Dear colleague,

One wire of your parallel array fires, and you want to know at what bias the other wires follow. For $N$ equal wires the threshold is $I_b/(N I_{sw})=(N-1)/N$ when all the current of the fired wire passes to its neighbours. Leakage into the load raises it. I derive both statements from a circuit model and then work through a case with six wires.

## Premises and conventions

1. There are $N\ge 2$ identical superconducting wires in parallel. Each has a constant inductance $L$, and there is no mutual inductance between wires. The parallel block is in series with a common inductance $L_s>0$. A load resistor $R$ is connected across this whole branch, and an ideal source feeds the constant current $I_b>0$ into the two.
2. Currents are positive from the bias node towards ground. I write $I$ for the total current in the branch, $I_R$ for the current in the load, $i_1$ for the current in the wire that fires first, and $J$ for the current in each of the others.
3. A superconducting wire has no resistance. It switches at once when its current exceeds $I_{sw}$, the switching current of one wire.
4. A photon fires wire 1 at $t=0$. The current of a firing wire falls to zero in a time so short that I take the limit of zero duration, with all currents bounded in that limit. The wire then stays open, with zero current, for a hold time $t_h$. After that it is superconducting again.
5. The bias was raised from zero with all wires superconducting, and the circuit was steady before the photon arrived.

I call the event a *cascade* if all the other wires switch while wire 1 is still open.

Premise 5 fixes the starting point. All wires have the same voltage across them and the same inductance, so their currents grow at equal rates from zero and stay equal. In the steady state no current changes, so there is no voltage across the inductances. The load therefore has no voltage and carries no current. Hence, just before $t=0$,

$$i_1=J=\frac{I_b}{N},\qquad I=I_b,\qquad I_R=0 .$$

The natural measure of the bias is the current per wire relative to the switching current,

$$x=\frac{I_b}{N I_{sw}} .$$

I take $x<1$, so that no wire switches before the photon arrives.

## The threshold without leakage

Current conservation at the bias node reads

$$I_b=i_1+(N-1)J+I_R. \tag{1}$$

Suppose that wire 1 has lost all its current and none of it has gone to the load. Then $i_1=0$ and $I_R=0$, and equation (1) gives

$$J=\frac{I_b}{N-1}.$$

The same result follows by counting the transferred current. Each surviving wire had $I_b/N$ and receives one share out of $N-1$ of the lost current:

$$\frac{I_b}{N}+\frac{1}{N-1}\frac{I_b}{N}=\frac{I_b}{N}\,\frac{N}{N-1}=\frac{I_b}{N-1}.$$

The survivors switch if $J>I_{sw}$, that is, if $I_b>(N-1)I_{sw}$. Division by $N I_{sw}$ gives

$$\boxed{\,x=\frac{I_b}{N I_{sw}}>x_0=\frac{N-1}{N}\,} \tag{2}$$

Equation (1) also gives a bound for the case with leakage. Whenever $i_1\ge 0$ and $I_R\ge 0$,

$$J=\frac{I_b-i_1-I_R}{N-1}\le\frac{I_b}{N-1}. \tag{3}$$

Current left in wire 1 or diverted to the load is missing from the survivors. Condition (2) is therefore necessary under these two sign conditions. It is sufficient when the transfer is complete. To find what leakage does, I need the load current as a function of time.

## How much current leaks at the moment of firing

The load voltage equals the voltage across the branch. Following the branch through $L_s$ and any superconducting wire that has not fired, I get

$$R I_R=L_s\frac{dI}{dt}+L\frac{dJ}{dt}. \tag{4}$$

Integrate this over the short interval in which wire 1 opens. The left side gives $R\int I_R\,dt$, which vanishes with the duration because $I_R$ is bounded. The right side is the change of $L_sI+LJ$. This combination is therefore the same just before and just after the opening.

Before the opening, $I=I_b$ and $J=I_b/N$. Afterwards wire 1 carries nothing, so $I=(N-1)J$. With $J(0^+)$ for the new current in each survivor,

$$\left[L+(N-1)L_s\right]J(0^+)=L_sI_b+L\frac{I_b}{N}=\frac{I_b}{N}\left(L+N L_s\right),$$

and so

$$J(0^+)=\frac{I_b}{N}\,\frac{L+N L_s}{L+(N-1)L_s}. \tag{5}$$

The rest of the bias current is in the load. From equation (1) with $i_1=0$,

$$I_R(0^+)=I_b-(N-1)J(0^+)=\frac{I_b}{N}\,\frac{N[L+(N-1)L_s]-(N-1)(L+N L_s)}{L+(N-1)L_s}.$$

In the numerator the terms in $L_s$ cancel, and $NL-(N-1)L=L$ remains. I define the leaked fraction $f$ as the load current divided by the current $I_b/N$ that wire 1 carried. Its initial value is

$$f_0=\frac{L}{L+(N-1)L_s}. \tag{6}$$

This is an inductive division. The fraction tends to zero as $L_s/L$ grows, because a large common inductance opposes a change of the total branch current. As $L_s\to0$ the fraction tends to one, and the survivors gain nothing at the moment of firing.

## What happens while wire 1 stays open

For $0<t<t_h$ we have $i_1=0$ and $I=(N-1)J$. Equation (4) becomes

$$R I_R=\left[L+(N-1)L_s\right]\frac{dJ}{dt}.$$

Conservation gives $I_R=I_b-(N-1)J$, so $dJ/dt=-(dI_R/dt)/(N-1)$. Substitution leads to

$$\frac{dI_R}{dt}=-\frac{I_R}{\tau},\qquad \tau=\frac{L+(N-1)L_s}{(N-1)R}. \tag{7}$$

The solution that starts from equation (6) is

$$I_R(t)=f(t)\frac{I_b}{N},\qquad f(t)=f_0e^{-t/\tau}. \tag{8}$$

The leaked current thus returns from the load to the superconducting wires. Inserting equation (8) into equation (1) gives the current in each survivor:

$$J(t)=\frac{I_b-f(t)I_b/N}{N-1}=\frac{I_b}{N}\,\frac{N-f(t)}{N-1}. \tag{9}$$

## The threshold with leakage

At a given time, equation (9) exceeds $I_{sw}$ if

$$x>\frac{N-1}{N-f(t)}. \tag{10}$$

Two times matter. Immediately after firing, $f=f_0$, and the survivors switch promptly if

$$x>x_p=\frac{N-1}{N-f_0}=\frac{L+(N-1)L_s}{L+N L_s}. \tag{11}$$

The second form follows by inverting the ratio in equation (5).

Since $f(t)$ falls, $J(t)$ rises throughout the hold time. The easiest condition is therefore reached at its end. With $f_h=f_0e^{-t_h/\tau}$, the survivors reach switching while wire 1 is open if

$$\boxed{\,x>x_h=\frac{N-1}{N-f_h},\qquad f_h=\frac{L}{L+(N-1)L_s}\,e^{-t_h/\tau}\,} \tag{12}$$

If $x>x_h$, continuity of $J$ ensures that the crossing occurs before $t_h$. If $x\le x_h$, the current does not exceed $I_{sw}$ at any time in the hold interval.

The effect of leakage is the difference from equation (2):

$$x_h-x_0=\frac{N-1}{N-f_h}-\frac{N-1}{N}=\frac{(N-1)f_h}{N(N-f_h)}>0. \tag{13}$$

Leakage raises the threshold. The difference vanishes in the limit $f_h\to0$, which is reached either by $L_s/L\to\infty$ or by $t_h/\tau\to\infty$. In the first limit the current does not enter the load. In the second it enters the load and comes back before wire 1 recovers.

For a bias between $x_h$ and $x_p$ the cascade is delayed. Setting $J(t_*)=I_{sw}$ in equation (9) gives

$$f(t_*)=N-\frac{N-1}{x},\qquad t_*=\tau\ln\frac{f_0}{N-(N-1)/x}. \tag{14}$$

The argument of the logarithm is positive because $x>x_h>x_0$. It exceeds one because $x<x_p$.

## Why the remaining wires all follow

Identical survivors carry equal currents and reach $I_{sw}$ together. The conclusion also holds if an arbitrarily small spread of switching currents lets one of them go first.

Let $m\ge2$ wires still be superconducting when one of them opens. The argument after equation (4) applies again: $L_sI+LJ$ is unchanged across the jump. Before it $I=mJ$, and after it $I=(m-1)J'$, where $J'$ is the new current per remaining wire. Hence

$$J'=J\,\frac{L+mL_s}{L+(m-1)L_s}>J. \tag{15}$$

The current per wire rises by a finite factor. An arbitrarily small spread cannot compensate for it, so the next wire switches at once. Repeating the step with $m-1$, $m-2$ and so on takes the process to the last wire. The first switching among the survivors is therefore the bottleneck, and equation (12) is the condition for the complete cascade.

When all wires are open, $I=0$ and the load carries the whole $I_b$. If no other wire switches, the largest load current is $f_0I_b/N$, from equation (8) at $t=0^+$.

## If no cascade occurs before recovery

One possibility remains: the survivors could switch after wire 1 has recovered. At $t_h$ wire 1 is superconducting with zero current, while the load still carries $f_hI_b/N$. From then on all $N$ wires have the same voltage and hence equal rates of current change, so $dI/dt=N\,dJ/dt$. Equation (4) gives

$$R I_R=(L+N L_s)\frac{dJ}{dt},\qquad \frac{dI_R}{dt}=-N\frac{dJ}{dt}.$$

The load current decays exponentially with time constant $(L+N L_s)/(NR)$ and is shared equally among $N$ wires. Each gains $f_hI_b/N^2$ in total. The current in a wire that has not fired rises towards

$$J_\infty=\frac{I_b}{N}\left[\frac{N-f_h}{N-1}+\frac{f_h}{N}\right]=\frac{I_b}{N}\,\frac{N^2-f_h}{N(N-1)}, \tag{16}$$

because $N(N-f_h)+(N-1)f_h=N^2-f_h$. Late switching therefore requires

$$x>x_l=\frac{N(N-1)}{N^2-f_h}. \tag{17}$$

Since $N^2-Nf_h<N^2-f_h<N^2$, the thresholds are ordered as $x_0<x_l<x_h$. A bias between $x_l$ and $x_h$ produces late switching after recovery, which is not a cascade in the sense defined above. At or below $x_l$, a single photon leaves the other wires superconducting at all times. Leakage thus raises the threshold for late switching as well, and condition (2) remains necessary for both events.

## Six parallel wires of NbTiN

Take six parallel NbTiN wires, each 80 nm wide, with a total bias current of 51 µA. The remaining parameters are assumed, so the results belong to this model circuit:

- wire length 10 µm, assumed;
- sheet kinetic inductance 0.1 nH per square, assumed;
- switching current of one wire 10 µA, assumed;
- common series inductance 10 nH, assumed;
- load resistance 50 Ω, assumed;
- hold time 0.2 ns, assumed.

I take the kinetic inductance as the whole inductance of a wire. For uniform current flow it is the sheet inductance times the ratio of length to width, which gives $L=$ 12.5 nH.

Equation (6) gives an initial leaked fraction $f_0=$ 0.200. Equation (7) gives a return time $\tau=$ 0.250 ns, and at the end of the hold time the fraction has fallen to $f_h=$ 0.0899. The thresholds, with the corresponding total bias $N I_{sw}x$, are:

- without leakage, $x_0=$ 0.8333, or 50.00 µA;
- late switching after recovery, $x_l=$ 0.8354, or 50.13 µA;
- cascade within the hold time, $x_h=$ 0.8460, or 50.76 µA;
- prompt cascade, $x_p=$ 0.8621, or 51.72 µA.

The chosen bias corresponds to $x=$ 0.8500, which lies between $x_h$ and $x_p$. Just after the photon arrives, each of the five survivors carries 9.860 µA, which is below the switching current. The load carries 1.70 µA at that moment. As this current returns to the wires, the survivors reach the switching current after $t_*=$ 0.133 ns, from equation (14). This is earlier than the end of the hold time, so the cascade completes and the load current jumps to the full 51 µA.

The plot below shows the four thresholds against the hold time, for six wires with $L=$ 12.5 nH, $L_s=$ 10 nH and $R=$ 50 Ω held fixed. As the hold time grows, $x_h$ falls from $x_p$ towards $x_0$ and crosses the chosen bias at $t_h=t_*$. For a shorter hold time this bias lies between $x_l$ and $x_h$, so the other wires switch only after wire 1 has recovered.

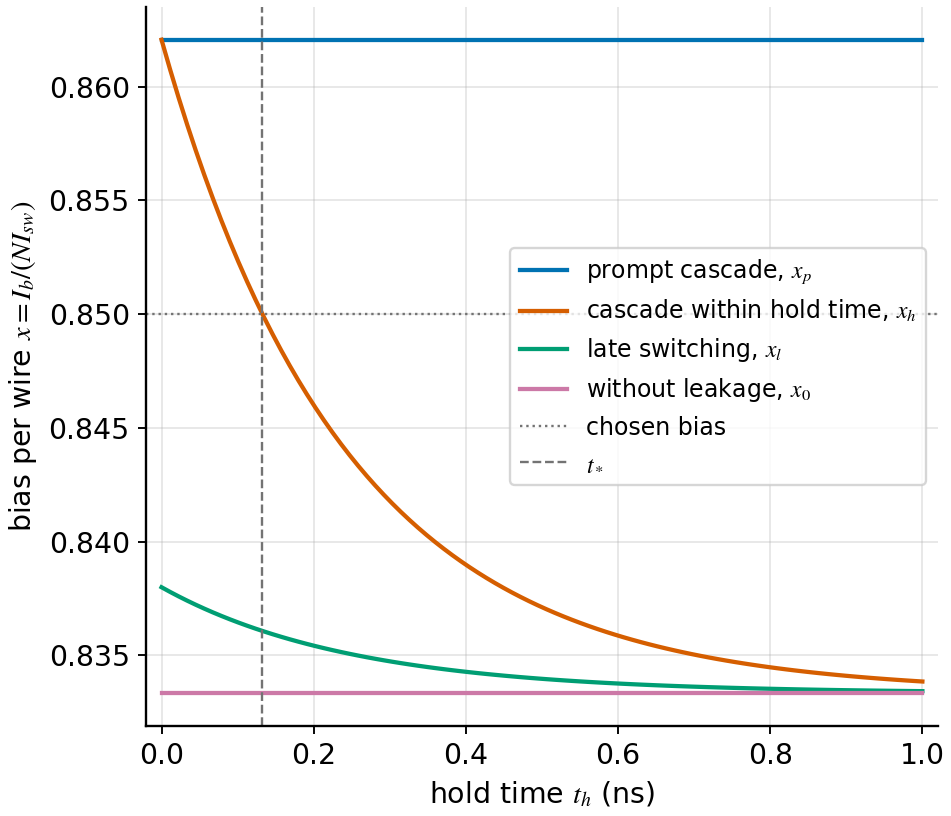

